# Electrophoretic NMR: echo phase, effective charge and transference numbers

An ion that drifts in an electric field between two magnetic-field-gradient pulses shifts the phase of its nuclear spin echo, and its diffusion lowers the amplitude of that echo. We derive both effects from one transport equation. The phase gives the electrophoretic mobility, the amplitude gives the diffusion coefficient, and their ratio defines an effective ionic charge. The mobilities of cation and anion together give the conductivity and the transference numbers.

## Premises and conventions

A liquid electrolyte fills a tube, and $x$ is the coordinate along the tube. The directions of the magnetisation are labelled 1, 2, 3, with the static magnetic field along 3; the letter $z$ is kept for charge numbers. The elementary charge $e$ is positive.

1. **Spin dynamics.** The nuclei of the observed species give one resolved line. Their magnetisation precesses according to $d\mathbf M/dt=\gamma\,\mathbf M\times\mathbf B$, with signed gyromagnetic ratio $\gamma$, and its transverse part relaxes with time constant $T_2$. In the high-field approximation we keep the component of $\mathbf B$ along 3, which is $B_0+g(t)x$, where $g(t)$ is the applied gradient. Radio-frequency pulses are ideal, instantaneous rotations.

2. **Transport.** Particles of number density $c$ have the flux $J=vc-D\,\partial c/\partial x$. The diffusion coefficient $D$ is constant, and the drift velocity $v=\mu E$ follows the electric field $E$ without delay. The mobility $\mu$ is signed: it is positive for a species that moves along the field. The motion is independent of the spin state.

3. **Uniformity.** The temperature $T$, the composition and the electric field are uniform in the observed region, and there is no convection. Velocities are measured relative to the tube. The observed spins reach neither an electrode nor a bend of the tube, so the medium is treated as unbounded along $x$.

4. **Timing.** A $\pi/2$ pulse at $t=0$ creates a uniform transverse magnetisation $m_0$ along direction 1. Two rectangular gradient pulses of amplitude $G$ and duration $\delta$ begin at $t=0$ and at $t=\Delta>\delta$. A $\pi$ pulse about direction 1 falls between them, at $t_{\rm e}/2$, and the echo is read at $t_{\rm e}\ge\Delta+\delta$. The electric field is constant from $t=0$ to $t=\Delta+\delta$.

## Magnetisation of drifting and diffusing spins

Define the complex transverse magnetisation $m=M_1+iM_2$. For a field $B$ along 3, premise 1 gives $\dot M_1=\gamma BM_2$ and $\dot M_2=-\gamma BM_1$, that is, $\dot m=-i\gamma Bm$. In the frame that rotates at the Larmor frequency of the line in $B_0$, the field that remains is $g(t)x$.

Each particle carries its spin along, so by premise 2 the magnetisation has the flux $vm-D\,\partial m/\partial x$. Adding the negative divergence of this flux to the precession and the relaxation gives the Bloch–Torrey equation with drift:

$$
\frac{\partial m}{\partial t}=-i\gamma g(t)\,x\,m-v\frac{\partial m}{\partial x}+D\frac{\partial^2m}{\partial x^2}-\frac{m}{T_2}. \tag{1}
$$

The $\pi$ pulse reverses $M_2$ and leaves $M_1$ unchanged, so it replaces $m$ by its complex conjugate $m^*$. We absorb this jump by defining $\tilde m=m^*$ before the pulse and $\tilde m=m$ after it. The function $\tilde m$ is continuous in time, starts from the real value $m_0$, and equals the observed magnetisation at the echo. Since $v$, $D$ and $T_2$ are real, conjugating (1) reverses the sign of the gradient term and leaves the other coefficients unchanged. Hence $\tilde m$ obeys (1) throughout the sequence, with $g$ replaced by the effective gradient

$$
g_{\rm eff}(t)=\begin{cases}-G, & 0<t<\delta,\\ +G, & \Delta<t<\Delta+\delta,\\ 0, & \text{otherwise.}\end{cases}
$$

The gradient term adds a phase linear in $x$, and the other terms have coefficients independent of $x$. We therefore seek a solution in the form of a helix,

$$
\tilde m(x,t)=\psi(t)\,e^{-ik(t)x},\qquad k(t)=\gamma\int_0^t g_{\rm eff}(t')\,dt', \tag{2}
$$

with $\psi(0)=m_0$. Its time derivative contains the term $-i\dot kx\,\tilde m$, which equals the gradient term by the definition of $k$. Each derivative with respect to $x$ brings down a factor $-ik$. What remains of (1) is an ordinary differential equation,

$$
\dot\psi=\left(ikv-Dk^2-\frac1{T_2}\right)\psi, \tag{3}
$$

whose solution is

$$
\psi(t)=m_0\exp\left[\,i\int_0^t v\,k\,dt'-D\int_0^t k^2\,dt'-\frac{t}{T_2}\right]. \tag{4}
$$

The drift enters the imaginary part of the exponent and the diffusion enters the real part. Drift thus turns the phase at fixed amplitude, and diffusion lowers the amplitude at fixed phase.

## The echo

Introduce the wave number $q=\gamma G\delta$. Integrating the effective gradient gives a trapezoid:

$$
k(t)=\begin{cases}-q\,t/\delta, & 0\le t\le\delta,\\ -q, & \delta\le t\le\Delta,\\ -q\,(\Delta+\delta-t)/\delta, & \Delta\le t\le\Delta+\delta,\end{cases}
$$

and $k=0$ afterwards. At the echo the helix is unwound, so all positions contribute with the same phase and the signal $S$ is proportional to $\psi(t_{\rm e})$.

Each ramp contributes $-q\delta/2$ to the integral of $k$ and $q^2\delta/3$ to the integral of $k^2$. The plateau lasts $\Delta-\delta$. Therefore

$$
\int_0^{t_{\rm e}}k\,dt=-q\delta-q(\Delta-\delta)=-q\Delta,
$$

$$
b\equiv\int_0^{t_{\rm e}}k^2\,dt=\frac{2q^2\delta}{3}+q^2(\Delta-\delta)=q^2\left(\Delta-\frac{\delta}{3}\right). \tag{5}
$$

Let $S_0$ be the signal for $G=0$ at the same echo time. Dividing by $S_0$ removes $m_0$ and the relaxation factor. With $v=\mu E$ constant wherever $k\ne0$, equation (4) becomes

$$
\boxed{\;\frac{S}{S_0}=e^{-bD}\,e^{-i\varphi},\qquad \varphi=\gamma G\delta\Delta\,\mu E\;} \tag{6}
$$

This result holds under premises 1–4 for any pulse length $\delta<\Delta$. The minus sign in $e^{-i\varphi}$ follows from the convention $m=M_1+iM_2$; for $q>0$, a drift towards positive $x$ gives $\varphi>0$.

The phase can be checked on a single trajectory $x(t)=x_0+vt$. During the first gradient pulse the mean position is $x_0+v\delta/2$, and during the second it is $x_0+v(\Delta+\delta/2)$. The $\pi$ pulse makes the two precession angles subtract. The starting point $x_0$ cancels, and the net angle is $q$ times the displacement $v\Delta$, in agreement with (6).

The timing of the electric field enters through the first integral in (4). If premise 4 is changed so that the field is confined to the interval $\delta<t<\Delta$, the ramps drop out of that integral and the phase is $q(\Delta-\delta)\mu E$. In what follows we keep premise 4 as stated.

Equation (6) is inverted by taking the modulus and the argument of the signal:

$$
D=\frac{L}{q^2(\Delta-\delta/3)},\qquad \mu=\frac{\varphi}{q\Delta E},\qquad L\equiv-\ln\left|\frac{S}{S_0}\right|. \tag{7}
$$

The argument is defined modulo $2\pi$. We fix its branch by following $\varphi$ continuously from its value zero at $E=0$.

## The U-tube

Now let the tube be bent into a U whose two straight limbs have the same cross-section, lie parallel to $x$, and sit in the same gradient and the same receiver coil. The same electric current passes through both limbs, towards positive $x$ in one and towards negative $x$ in the other. Equal cross-sections and equal conductivities then give, by Ohm's law, the fields $+E$ and $-E$.

Each limb obeys (6). The damping $e^{-bD}$ does not contain the field and is common to both, whereas the phases are $+\varphi$ and $-\varphi$. If the limb with field $+E$ supplies the fraction $w$ of $S_0$, the total signal is

$$
\frac{S}{S_0}=e^{-bD}\left[we^{-i\varphi}+(1-w)e^{i\varphi}\right]=e^{-bD}\left[\cos\varphi-i(2w-1)\sin\varphi\right].
$$

For a balanced tube, $w=1/2$, the imaginary part vanishes:

$$
\boxed{\;\frac{S}{S_0}=e^{-bD}\cos\left(\gamma G\delta\Delta\,\mu E\right)\;} \tag{8}
$$

The diffusion coefficient follows from the signal at $E=0$. Dividing the signal at field $E$ by that at zero field, with the same gradient, isolates the cosine. Its first zero lies at $|\varphi|=\pi/2$, that is, at the field strength

$$
E_0=\frac{\pi}{2\,|q|\,\Delta\,|\mu|}. \tag{9}
$$

Because the cosine is even, the balanced U-tube determines $|\mu|$ and leaves the direction of drift undetermined. The single straight limb of (6) gives the sign as well.

## The Nernst–Einstein relation and the effective charge

To connect $\mu$ with $D$ we add a premise.

5. **Ideal carriers.** Each kind of carrier moves independently of the others in a solvent at rest, and in equilibrium it follows the Boltzmann distribution in the electrostatic potential.

Consider carriers of charge $ze$ in a static potential $V(x)$, with $E=-dV/dx$. In equilibrium their density is proportional to $\exp(-zeV/k_BT)$, so that

$$
\frac{dc}{dx}=\frac{zeE}{k_BT}\,c.
$$

The flux of premise 2 must vanish in equilibrium:

$$
J=\left(\mu-\frac{zeD}{k_BT}\right)Ec=0.
$$

Since this holds for an arbitrary field, we obtain the Nernst–Einstein relation

$$
\mu=\frac{zeD}{k_BT}. \tag{10}
$$

The echo supplies $\mu$ and $D$ whether or not premise 5 holds. We therefore *define* the effective charge number of the observed species by solving (10) for the charge, and insert (7):

$$
\boxed{\;z_{\rm eff}\equiv\frac{\mu k_BT}{eD}=\frac{k_BT\,q}{eE}\left(1-\frac{\delta}{3\Delta}\right)\frac{\varphi}{L}\;} \tag{11}
$$

For a single kind of ideal carrier, $z_{\rm eff}$ equals the charge number $z$. The next section evaluates it for a nucleus that alternates between two kinds of carrier.

## Free ions in exchange with neutral pairs

6. **Pairing.** The salt consists of a cation of charge $+e$ and an anion of charge $-e$. A fraction $\alpha$ of each is free, with $0<\alpha<1$, and the rest is bound in neutral pairs. Free ions and pairs are ideal carriers. A nucleus passes from the free to the paired state at the rate $(1-\alpha)/\tau$ and back at the rate $\alpha/\tau$, which keeps the populations $\alpha$ and $1-\alpha$ stationary. The exchange preserves the spin phase, and both states have the same Larmor frequency and the same $T_2$.

Take one of the two ions. In the free state it has diffusion coefficient $D_{\rm f}$ and drift velocity $v_{\rm f}$. In the pair it has diffusion coefficient $D_{\rm p}$ and, by (10) with $z=0$, no drift. The helix (2) has the same wave number in both states. After the common factor $e^{-t/T_2}$ is removed, equation (3) becomes the pair of equations

$$
\dot\psi_{\rm f}=a_{\rm f}\psi_{\rm f}-\frac{\chi}{\tau},\qquad \dot\psi_{\rm p}=a_{\rm p}\psi_{\rm p}+\frac{\chi}{\tau},
$$

where

$$
a_{\rm f}=ikv_{\rm f}-D_{\rm f}k^2,\qquad a_{\rm p}=-D_{\rm p}k^2,\qquad \chi=(1-\alpha)\psi_{\rm f}-\alpha\psi_{\rm p}.
$$

The quantity $\chi$ measures the departure from the stationary proportions and starts from zero. The signal is the sum $\Psi=\psi_{\rm f}+\psi_{\rm p}$. Substituting $\psi_{\rm f}=\alpha\Psi+\chi$ and $\psi_{\rm p}=(1-\alpha)\Psi-\chi$ gives

$$
\dot\Psi=\bar a\,\Psi+(a_{\rm f}-a_{\rm p})\chi,\qquad \bar a=\alpha a_{\rm f}+(1-\alpha)a_{\rm p},
$$

$$
\dot\chi=\alpha(1-\alpha)(a_{\rm f}-a_{\rm p})\Psi+\left[(1-\alpha)a_{\rm f}+\alpha a_{\rm p}-\frac1\tau\right]\chi.
$$

Let $\tau$ be short compared with $\delta$, $1/|a_{\rm f}|$ and $1/|a_{\rm p}|$. To first order in $\tau$ the term $-\chi/\tau$ then balances the source term, so that $\chi=\tau\alpha(1-\alpha)(a_{\rm f}-a_{\rm p})\Psi$, and

$$
\frac{\dot\Psi}{\Psi}=\bar a+\tau\,\alpha(1-\alpha)(a_{\rm f}-a_{\rm p})^2. \tag{12}
$$

We take the fast-exchange limit $\tau\to0$, in which the second term vanishes. What is left has the form (3), with population averages in place of $v$ and $D$. Equations (6) and (8) therefore hold for the exchanging ion. Labelling cation and anion by $+$ and $-$, and applying (10) to the free ions, we find

$$
\mu_\pm=\pm\frac{\alpha eD_{{\rm f}\pm}}{k_BT},\qquad D_\pm=\alpha D_{{\rm f}\pm}+(1-\alpha)D_{\rm p}. \tag{13}
$$

The effective charge numbers (11) of the two ions are

$$
z_\pm=\pm\frac{\alpha D_{{\rm f}\pm}}{\alpha D_{{\rm f}\pm}+(1-\alpha)D_{\rm p}}. \tag{14}
$$

Their magnitudes are below 1, because the pairs contribute to the diffusion and contribute nothing to the drift. Subtracting the free fraction gives

$$
|z_\pm|-\alpha=\frac{\alpha(1-\alpha)(D_{{\rm f}\pm}-D_{\rm p})}{D_\pm}. \tag{15}
$$

Thus $|z_\pm|$ equals $\alpha$ when the pair diffuses as fast as the free ion, and exceeds $\alpha$ when the pair is slower.

By (13), the four observables $\mu_\pm$ and $D_\pm$ depend on the three combinations $\alpha D_{{\rm f}+}$, $\alpha D_{{\rm f}-}$ and $(1-\alpha)D_{\rm p}$. They consequently do not fix $\alpha$ without a further datum, and they must satisfy one constraint:

$$
(1-|z_+|)D_+=(1-|z_-|)D_-=(1-\alpha)D_{\rm p}. \tag{16}
$$

## Conductivity and transference numbers

Let $n$ be the number density of formula units of a salt of singly charged ions, counting free and bound ions alike. The charge of any aggregate is the sum of the charges of its ions. The current density in the uniform liquid is therefore the sum of the ionic charges times their mean velocities, $j=ne(\mu_+-\mu_-)E$, and the conductivity is

$$
\sigma=\frac jE=ne(\mu_+-\mu_-). \tag{17}
$$

The transference number of an ion is defined as its share of this current:

$$
\boxed{\;t_+=\frac{\mu_+}{\mu_+-\mu_-},\qquad t_-=\frac{-\mu_-}{\mu_+-\mu_-}=1-t_+\;} \tag{18}
$$

These two equations use the mean mobilities and do not require premise 5. When $\mu_+>0>\mu_-$, as in (13), the first reads $t_+=|\mu_+|/(|\mu_+|+|\mu_-|)$, so the magnitudes from a balanced U-tube suffice.

The mean velocities can be written as $\mu_\pm E=\pm t_\pm j/(ne)$. If both nuclei are observed with the same $q$, $\Delta$ and current density, equation (6) gives

$$
t_+=\frac{\varphi_+}{\varphi_+-\varphi_-},\qquad \varphi_+-\varphi_-=\frac{q\Delta j}{ne}. \tag{19}
$$

The ratio of the phases thus yields the transference number, while their difference is fixed by the current and the salt concentration.

Equations (18) and (19) refer to the frame of the tube. If a chosen reference component, such as a solvent, moves with velocity $\mu_{\rm ref}E$, its own echo gives $\mu_{\rm ref}$ through (7). Relative to that component each mobility is $\mu_\pm-\mu_{\rm ref}$. The conductivity (17) is unchanged, and the cation transference number becomes $t_+-\mu_{\rm ref}/(\mu_+-\mu_-)$. Under premise 5 the solvent is at rest and the two frames coincide.

Substituting $\mu_\pm=z_\pm eD_\pm/k_BT$ into (17) and (18) expresses both results through the effective charges:

$$
t_+=\frac{z_+D_+}{z_+D_+-z_-D_-},\qquad \frac{\sigma}{\sigma_D}=\frac{z_+D_+-z_-D_-}{D_++D_-}. \tag{20}
$$

Here $\sigma_D=ne^2(D_++D_-)/k_BT$ is the conductivity obtained by setting $z_\pm=\pm1$. The same substitution turns $t_+$ into $t_D=D_+/(D_++D_-)$. In the pairing model, (13) and (18) give $t_+=D_{{\rm f}+}/(D_{{\rm f}+}+D_{{\rm f}-})$, independent of $\alpha$, and subtraction yields

$$
t_D-t_+=\frac{(1-\alpha)D_{\rm p}\,(D_{{\rm f}-}-D_{{\rm f}+})}{(D_++D_-)(D_{{\rm f}+}+D_{{\rm f}-})}. \tag{21}
$$

The diffusion ratio $t_D$ therefore exceeds the transference number whenever the free anion diffuses faster than the free cation.

## Numerical illustration: a model of LiPF₆ in ethylene carbonate and dimethyl carbonate

We represent the carbonate mixture as a single solvent at rest, containing Li⁺, PF₆⁻ and neutral pairs that obey premises 1–6 in the fast-exchange limit. The temperature is 300 K and the salt concentration is 1000 mol/m³; multiplying the latter by the Avogadro constant gives $n$.

The assumed parameters of the model are a free fraction $\alpha$ = 0.6 and diffusion coefficients of 2 × 10⁻¹⁰ m²/s for the free cation, 4 × 10⁻¹⁰ m²/s for the free anion and 1.5 × 10⁻¹⁰ m²/s for the pair. The nuclei observed in the cation and in the anion are assigned the assumed round gyromagnetic ratios 10⁸ and 2.5 × 10⁸ rad s⁻¹ T⁻¹. All results below belong to this model and are not measured properties of the electrolyte.

The sequence has $\delta$ = 2 ms, $\Delta$ = 200 ms and $E$ = 3000 V/m. For each nucleus the gradient is set to give $q$ = 2 × 10⁵ m⁻¹, so that (5) gives $b$ = 7.97 × 10⁹ s/m². Equation (13) supplies the transport coefficients, and (6), (8) and (9) supply the signals.

The anion's echo starts lower than the cation's and changes sign at a weaker field, as the plot of the balanced U-tube signal (8) against $E$ shows, with $q$, $\delta$ and $\Delta$ held at these values. Diffusion alone sets the heights at $E=0$, which are $e^{-bD}$ = 0.238 for the cation and 0.0914 for the anion. Drift alone sets the first zeros (9), which lie at 8460 V/m for the cation and at 4230 V/m for the more mobile anion.

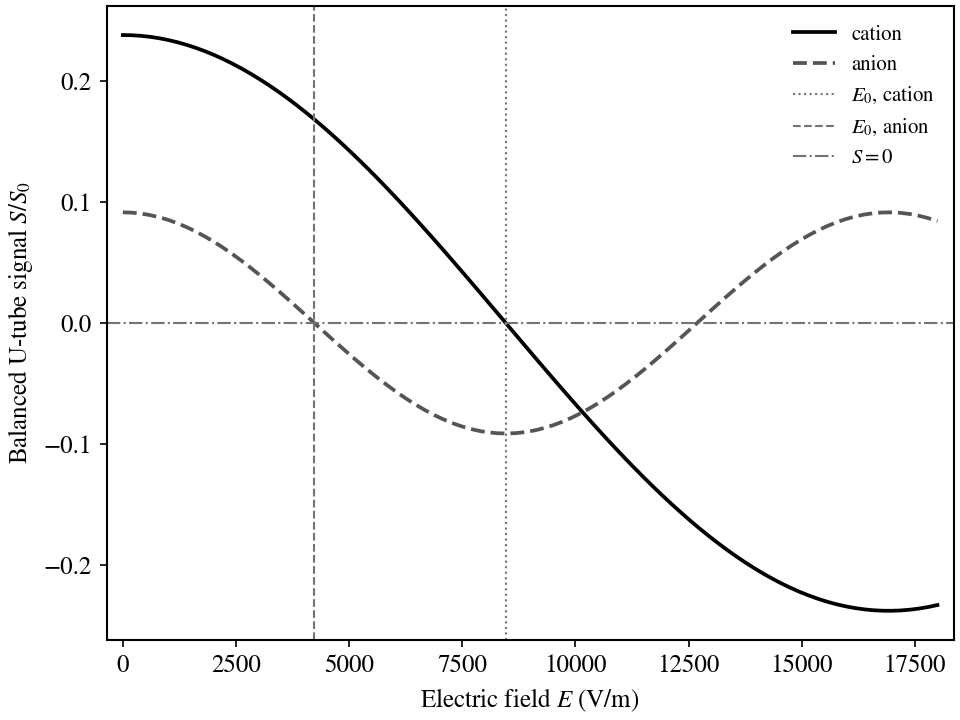

| Quantity | Cation | Anion |
|---|---|---|
| Gradient $G$ (T/m) | 1 | 0.400 |
| Diffusion coefficient $D_\pm$ (m²/s) | 1.80 × 10⁻¹⁰ | 3.00 × 10⁻¹⁰ |
| Mobility $\mu_\pm$ (m² V⁻¹ s⁻¹) | 4.64 × 10⁻⁹ | −9.28 × 10⁻⁹ |
| Damping exponent $L=bD$ | 1.44 | 2.39 |
| Echo amplitude $e^{-bD}$ | 0.238 | 0.0914 |
| Phase $\varphi$ (rad) | 0.557 | −1.11 |
| U-tube factor $\cos\varphi$ | 0.849 | 0.441 |
| First U-tube zero $E_0$ (V/m) | 8460 | 4230 |

Inserting the phases and damping exponents into (11) gives the effective charge numbers $z_+$ = 0.667 and $z_-$ = −0.800. Both magnitudes lie between the free fraction and 1, as (14) and (15) require for a pair that is slower than either free ion. The two sides of the constraint (16) have the common value 6.00 × 10⁻¹¹ m²/s.

The conductivity (17) is 1.34 S/m, which is 0.750 times $\sigma_D$, and the current density is 4030 A/m². The phases differ by 1.67 rad, in agreement with the second relation in (19). The first relation gives $t_+$ = 0.333 and hence $t_-$ = 0.667. The diffusion coefficients alone would give $t_D$ = 0.375, which exceeds the model's cation transference number by 0.0417, the amount (21) attributes to the neutral pairs.